# Error growth and the distance to a pole

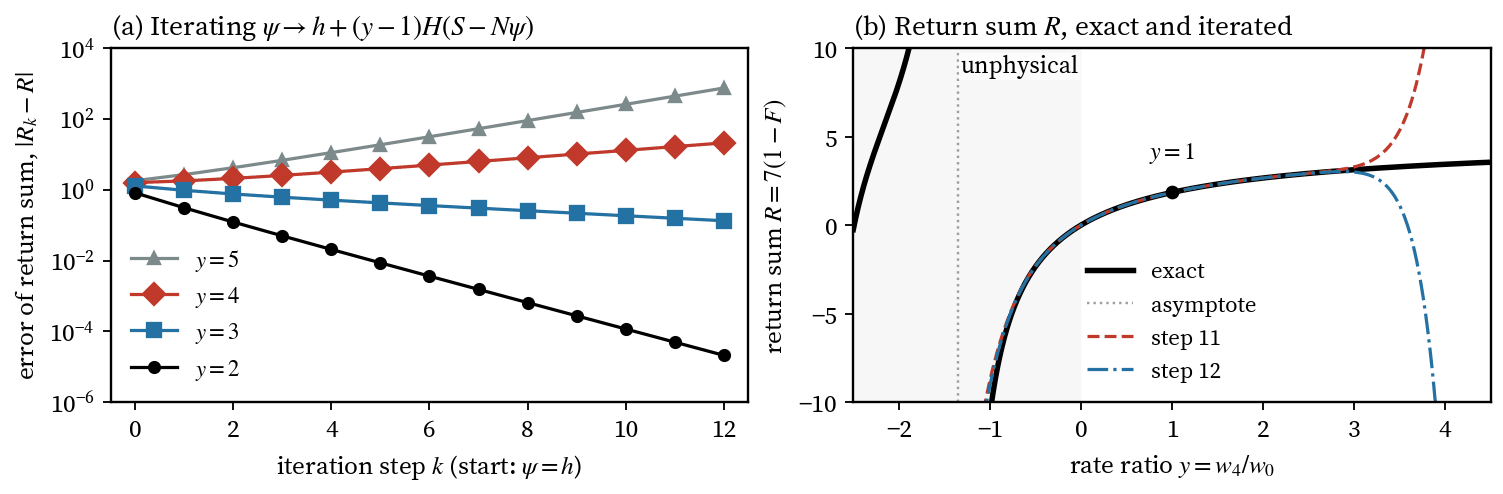

A vacancy beside a solute atom in an fcc crystal steps away, and may wander back. The return sum $R$ is seven times the mean cosine between the directions, seen from the solute, of the site it left and the site it first returns to; escape counts as zero. The lattice model has one control here: $y$, the rate of a jump back to a neighbour site of the solute, divided by the rate of an ordinary vacancy jump.

The unknown $\psi$ lists the mean return coordinates from the outer sites. It can be found exactly or by repeating the step above panel (a), where $h$, $H$, $S$ and $N$ are fixed arrays independent of $y$. $R_k$ is the return sum after $k$ steps.

**1. Does the iteration fail because $R$ itself does something special?**

In panel (a), find the two neighbouring values of $y$ between which the lines change from falling to rising. Then follow the solid black curve in panel (b) across that interval. It passes through smoothly, with no jump or kink. The exact answer remains well behaved where the iteration stops working, so the cause must lie elsewhere.

**2. Can one line in panel (a) predict the slopes of the others?**

Yes. Take the grey line, $y=5$. Between steps 6 and 12 its error rises from roughly 30 to roughly 750, a factor of 25. Per step that is $25^{1/6}\approx1.7$.

Each pass multiplies the previous error by $(y-1)$ and by a fixed matrix. After the first few steps, one error pattern dominates, and its growth factor is proportional to $y-1$. For $y=4$ it should therefore be $1.7\times3/4\approx1.28$, or a little over fourfold in six steps. The red diamonds between steps 6 and 12 confirm it.

The factor reaches one when

$$y-1\approx\frac{4}{1.7}\approx2.35.$$

This distance from $y=1$ is the limit of convergence, obtained entirely from error growth.

**3. Where does the same distance appear in panel (b)?**

Start at the black dot and go 2.35 units to the left. You arrive at the dotted line, where the exact $R$ diverges.

The match has a reason. Starting from $\psi=h$, the solution at $y=1$, every step adds one more power of $(y-1)$. The iteration is thus a power series about the dot, and such a series converges only out to the nearest singularity, equally far in both directions. The other three poles of $R$ are real and lie further left, outside the plotted range. A negative rate ratio cannot occur in a crystal, yet this pole sets the limit for calculations at positive ones.

**4. Why do steps 11 and 12 part in opposite directions on the right, but not on the left?**

Call the pole position $p$. The dominant error pattern is multiplied at each step by

$$\lambda=\frac{y-1}{p-1}.$$

The denominator is negative. To the right of the dot, $\lambda$ is therefore negative and the error changes sign at every step: one broken curve shoots up, the next plunges. Between the pole and the dot, $\lambda$ is positive, so successive errors keep their sign. Near the bottom of the panel, both broken curves accordingly lie on the same side of the black one.

**5. Could the iteration be made to converge at $y=5$ without a better starting guess?**

Yes: after each step, keep the average of the old and new $\psi$. An error pattern that was multiplied by $\lambda$ is now multiplied by $(1+\lambda)/2$. For the dominant pattern, the slope of the grey line and the alternation give $\lambda\approx-1.7$, so

$$\frac{1-1.7}{2}=-0.35.$$

The growing error now shrinks by almost a factor of three per step. The other patterns are safe too: their poles are real and further left, so their $\lambda$ lies between $-1.7$ and 0, and their new factors lie between $-0.35$ and $0.5$.

Averaging works because the divergence alternates. An error growing with constant sign, $\lambda>1$, would still grow after averaging, since $(1+\lambda)/2$ would also exceed one. The side on which the pole lies thus decides whether this simple remedy can work.